Time lag of ion breakthrough under drift and diffusion

When Cu⁺ ions enter a clean dielectric cap, the dose leaving its far side approaches a straight line in time. Extended back to zero dose, this line meets the time axis at the time lag

t_lag = (L/v) coth(vL/(2D)) − 2D/v²,

where L is the film thickness, v the drift velocity and D the diffusion coefficient. The derivation weights each ion in the film by its chance of leaving through the exit. The lag then follows from one integral over the steady profile.

1. Premises and conventions

The film occupies 0 < x < L. The copper side is x = 0 and the exit is x = L. The concentration c(x,t) counts mobile ions per volume, and the flux J(x,t) counts ions per area and time, positive toward the exit.

(a) D and v are constant in space and time. Positive v points toward the exit. The flux is

J = v c − D ∂c/∂x.

(b) Ions are neither trapped nor created inside the film, so

∂c/∂t = −∂J/∂x = D ∂²c/∂x² − v ∂c/∂x.

(c) From t = 0 on, the source holds the concentration just inside the film at c(0,t) = c₀. The source is constant in concentration, and the entering flux may vary.

(d) The exit absorbs every arriving ion: c(L,t) = 0.

(e) The film is initially clean: c(x,0) = 0 for 0 < x < L.

The dose is the number of ions per area that have left through the exit by time t:

Q(t) = ∫₀ᵗ J(L,t′) dt′.

The ratio of drift to diffusion is expressed by the pure number

p = vL/(2D).

Sections 2 to 4 take v ≠ 0. The case v = 0 follows as a limit and is also checked directly in section 5.

2. A weight that isolates the exit flux

Multiply the continuity equation by a time-independent function h(x) and integrate over the film. One integration by parts gives

d/dt ∫₀ᴸ h c dx = −h(L) J(L,t) + h(0) J(0,t) + ∫₀ᴸ h′ J dx.

The entering flux J(0,t) is unknown. Choosing h(0) = 0 removes it, and choosing h(L) = 1 leaves the exit flux with coefficient −1.

Now insert J = v c − D ∂c/∂x in the last integral and integrate its diffusion part by parts:

∫₀ᴸ h′ J dx = ∫₀ᴸ (v h′ + D h″) c dx − D [h′ c]₀ᴸ.

The boundary values c(L,t) = 0 and c(0,t) = c₀ turn the bracket term into +D h′(0) c₀. The remaining integral vanishes if h satisfies

D h″ + v h′ = 0.

The solution with h(0) = 0 and h(L) = 1 is

h(x) = (1 − e^(−vx/D)) / (1 − e^(−vL/D)).

With this choice the balance becomes

J(L,t) = D h′(0) c₀ − d/dt ∫₀ᴸ h c dx.

Integrate from 0 to t. The film starts clean, so the weighted content starts at zero, and

Q(t) = D h′(0) c₀ t − ∫₀ᴸ h(x) c(x,t) dx.   (A)

Equation (A) holds at every time t > 0 under the stated premises.

The weight has a direct meaning. Place one ion at x = a and let both faces absorb, so that c₀ = 0. The same balance then says that the probability of having left through the exit, plus the weighted content of the film, stays equal to h(a). Once the film has emptied, the exit probability is h(a). Thus h(x) is the probability that an ion at x finally leaves through the exit and does not return to the source.

3. The steady profile and flux

In the steady state J does not depend on x, and D c″ = v c′. The general solution is a constant plus a multiple of e^(vx/D). The conditions c(0) = c₀ and c(L) = 0 give

c_s(x) = c₀ (1 − e^(−v(L−x)/D)) / (1 − e^(−vL/D)).

This is c₀ h(L−x): the steady profile is the mirror image of the exit probability.

To obtain the flux, write the numerator of c_s as 1 − e^(−vL/D) e^(vx/D). The exponential part contributes nothing to v c − D c′, because its drift and diffusion fluxes cancel. The constant part gives

J_s = v c₀ / (1 − e^(−vL/D)).

Differentiating h at x = 0 gives D h′(0) = v/(1 − e^(−vL/D)). The coefficient of t in equation (A) is therefore J_s:

Q(t) = J_s t − ∫₀ᴸ h(x) c(x,t) dx.   (B)

4. Approach to the steady state

To obtain the long-time line from (B), it must be shown that c tends to c_s. Let w = c − c_s. This difference obeys the same differential equation as c, vanishes at both faces and starts as −c_s. Set ξ = x/L and write

w = e^(pξ) u.

Since v/(2D) = p/L, substitution removes the first derivative:

∂u/∂t = (D/L²) (∂²u/∂ξ² − p² u), with u = 0 at ξ = 0 and ξ = 1.

The functions sin(nπξ), n = 1, 2, 3, …, satisfy the boundary conditions and form a complete set for square-integrable functions on this interval. Each decays as e^(−λₙt), with

λₙ = (D/L²) (n²π² + p²).

The initial value of u is −c_s e^(−pξ). In terms of p the steady profile obeys

c_s e^(−pξ) = c₀ sinh(p(1−ξ)) / sinh p.

Its sine coefficients require

I = ∫₀¹ sinh(p(1−ξ)) sin(nπξ) dξ.

Two integrations by parts, moving both derivatives from the sine to the hyperbolic sine, give n²π² I = nπ sinh p − p² I. Hence

I = nπ sinh p / (n²π² + p²).

The sine coefficient carries the usual factor 2, so for t > 0

c(x,t) = c_s(x) − 2c₀ e^(pξ) Σ [nπ/(n²π² + p²)] sin(nπξ) e^(−λₙt),

where the sum runs over n = 1, 2, 3, …. Every λₙ is positive and λ₁ is the smallest. The sum therefore tends to zero as t grows, and c tends to c_s.

5. The time lag

In the long-time limit, equation (B) becomes

Q(t) → J_s t − ∫₀ᴸ h c_s dx = J_s (t − t_lag),

with

t_lag = (1/J_s) ∫₀ᴸ h(x) c_s(x) dx.   (C)

The lag is the steady content of ions destined for the exit, divided by the steady flux. Ions that will return to the source are excluded by the weight h.

For the integral, abbreviate B = e^(−vL/D). Then

h c_s / J_s = (1 − e^(−vx/D)) (1 − e^(−v(L−x)/D)) / (v(1 − B)).

The product in the numerator expands to

1 − e^(−vx/D) − e^(−v(L−x)/D) + B,

because the two exponentials multiply to B. Each single exponential integrates to (D/v)(1 − B). Therefore

t_lag = [L(1 + B) − (2D/v)(1 − B)] / (v(1 − B))
      = (L/v) (1 + B)/(1 − B) − 2D/v².

Multiplying numerator and denominator of the fraction by e^(vL/(2D)) shows that (1 + B)/(1 − B) = coth(vL/(2D)). Thus

t_lag = (L/v) coth(vL/(2D)) − 2D/v².   (D)

Since L/v = L²/(2Dp), an equivalent form is

t_lag = (L²/D) g(p), with g(p) = (p coth p − 1)/(2p²).   (E)

Pure diffusion. For small p, coth p = 1/p + p/3 + terms of order p³. Hence g tends to 1/6 and t_lag to L²/(6D).

The same value follows directly from (C). At v = 0, h = x/L, c_s = c₀(1 − x/L) and J_s = Dc₀/L, so

t_lag = (L/D) ∫₀ᴸ (x/L)(1 − x/L) dx = L²/(6D).

The unweighted content divided by the flux would be L²/(2D), which is three times the lag. The difference comes from the ions that return to the source.

Pure drift toward the exit. Equation (D) can be written as

t_lag = (L/v)(coth p − 1/p).

At fixed L and v > 0, letting D tend to zero makes p grow without bound. The bracket tends to 1 and t_lag tends to the transit time L/v.

6. Bounds and the effect of polarity

The standard partial-fraction expansion of the hyperbolic cotangent is

coth p = 1/p + Σ 2p/(n²π² + p²), n = 1, 2, 3, ….

Inserting it in t_lag = (L²/(2Dp))(coth p − 1/p) gives

t_lag = (L²/D) Σ 1/(n²π² + p²) = Σ 1/λₙ.   (F)

The lag equals the sum of the relaxation times of all modes in section 4. Three consequences follow.

First, at fixed L and D every term falls as |v| rises. A field of either direction therefore shortens the lag, and t_lag < L²/(6D) for v ≠ 0.

Second, for v > 0 the lag is also shorter than L/v. To see this, write coth p = 1 + 2/(e^(2p) − 1). The condition coth p − 1/p < 1 then becomes 2p < e^(2p) − 1, which is true for every p > 0. Both limiting expressions are thus upper bounds when drift and diffusion act together.

How does the lag pass from the diffusion limit to the drift limit? The plot shows t_lag and both limiting expressions in units of L²/D against p, at fixed L and D and for drift toward the exit. The lag follows L²/(6D) at small p and approaches L/v at large p, and it falls most clearly below both around p = 3, where the two limits cross.

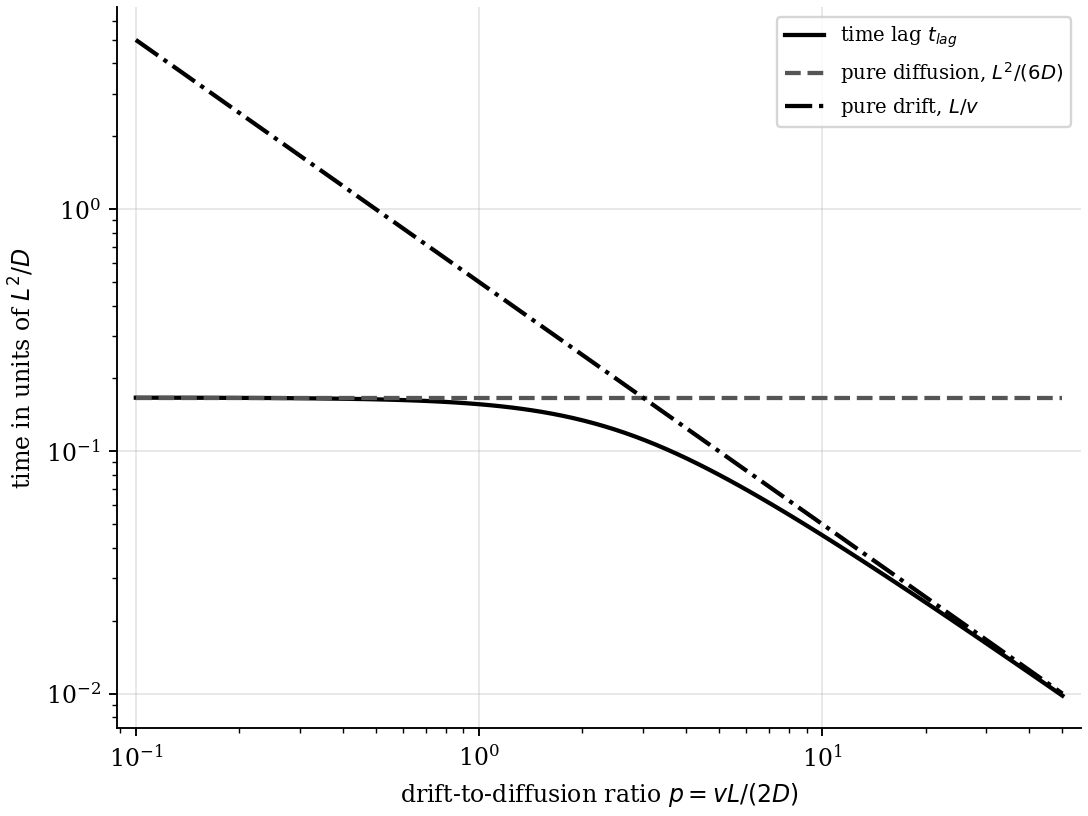

Third, (F) contains v through p² alone. Reversing the drift leaves the lag unchanged, while the steady flux becomes

J_s(−v) = e^(−2|p|) J_s(v), for v > 0.

An opposing field lowers the slope of the dose line without delaying its intercept. Fewer ions then cross the film, but their dose line has the same lag.

7. The dose before it reaches its line

Let R(t) be the amount by which the dose exceeds the long-time line:

Q(t) = J_s (t − t_lag) + R(t).

Comparison with (B) gives R(t) = −∫₀ᴸ h w dx. Insert the series for w and use

h e^(pξ) = e^p sinh(pξ)/sinh p.

Replacing ξ by 1 − ξ in the integral I of section 4 gives

∫₀¹ sinh(pξ) sin(nπξ) dξ = (−1)^(n+1) nπ sinh p/(n²π² + p²).

The excess is therefore

R(t) = 2c₀L e^p Σ (−1)^(n+1) [n²π²/(n²π² + p²)²] e^(−λₙt).   (G)

Since 1 − e^(−2p) = 2e^(−p) sinh p, the steady flux can be written as J_s = (Dc₀/L) p e^p/sinh p. Dividing (G) by it gives

R(t)/J_s = (2L²/D) (sinh p/p) Σ (−1)^(n+1) [n²π²/(n²π² + p²)²] e^(−λₙt).

This ratio is a time. If a line with the steady slope J_s is drawn through the measured dose at a finite time t, its intercept is t_lag − R(t)/J_s. Equation (G) thus gives the intercept error of a line drawn with the steady slope through an early point.

8. From a dose line to transport parameters

For dilute ions of charge +q, thermal equilibrium relates v and D. In a uniform field E directed toward the exit, the Boltzmann distribution is proportional to e^(qEx/(kT)), where k is the Boltzmann constant and T the absolute temperature. Equilibrium requires J = 0, so v c = D c′ and

v = qED/(kT).

This is the Einstein relation. It is used here together with the premise that drift remains linear in the field. If V is the potential drop across the film, E = V/L and

p = qV/(2kT).

The number p no longer contains D. One measured lag at known L, V and T therefore determines

D = L² g(p)/t_lag.

The slope J_s of the same line then gives the source concentration:

c₀ = J_s L (1 − e^(−2p))/(2pD).

If the field is ignored and D is inferred from L²/(6t_lag), the result is too large by the factor 1/(6g). If diffusion is ignored and v is inferred from L/t_lag, the result is too large by the factor (L/v)/t_lag. Both statements follow from the bounds in section 6.

9. Numerical illustration: Cu⁺ crossing a thin SiCN cap

Consider a model cap with L = 10 nm at T = 423 K. The potential drop is V = 0.15 V and drives singly charged copper ions toward the exit. The assumed transport parameters are D = 10⁻¹⁷ cm²/s and c₀ = 10¹⁵ cm⁻³. The assumed relative permittivity is 5. The results belong to this model and are not measured properties of SiCN.

Step 1: drift against diffusion.

p = qV/(2kT) = 2.06
v = 2pD/L = 4.12 × 10⁻⁴ nm/s

Step 2: the lag.

g(p) = 0.133
t_lag = L² g(p)/D = 1.33 × 10⁴ s

The two limiting expressions are

L²/(6D) = 1.67 × 10⁴ s
L/v = 2.43 × 10⁴ s

The lag is shorter than both, as section 6 requires. Ignoring the field would overestimate D by a factor of 1.25. Ignoring diffusion would overestimate v by a factor of 1.83.

Step 3: the steady flux.

J_s = vc₀/(1 − e^(−2p)) = 4.18 × 10⁴ cm⁻² s⁻¹

With the opposite polarity the lag would be the same, and the steady flux would be multiplied by e^(−2p) = 0.0163.

Step 4: the dose. Equation (G) supplies the departure from the line. All doses are in cm⁻².

At t = t_lag: dose 1.181 × 10⁸; line 0
At t = 2 t_lag: dose 5.745 × 10⁸; line 5.563 × 10⁸
At t = 3 t_lag: dose 1.115 × 10⁹; line 1.113 × 10⁹
At t = 4 t_lag: dose 1.669 × 10⁹; line 1.669 × 10⁹

The positive dose at t = t_lag shows that ions have already left the film by then. The lag is the intercept of the long-time line, not the first arrival time.

A line of slope J_s through the dose at 2 t_lag would give an intercept too early by 3.28 % of t_lag. Through the dose at 4 t_lag, the error would be 0.0772 %.

Step 5: consistency of the uniform field. The difference c_s − c starts nonnegative and vanishes at both faces. By the maximum principle it stays nonnegative, so c ≤ c_s ≤ c₀. Gauss's law then limits the field change across the film caused by the ions to qc₀L/ε, where ε is the permittivity of the film. Relative to the applied field V/L, this bound is 0.241 %. The ions' own field therefore changes the applied field by less than one part in a hundred in this model.

For this model cap, the combined action of drift and diffusion gives a breakthrough time lag of 1.33 × 10⁴ s.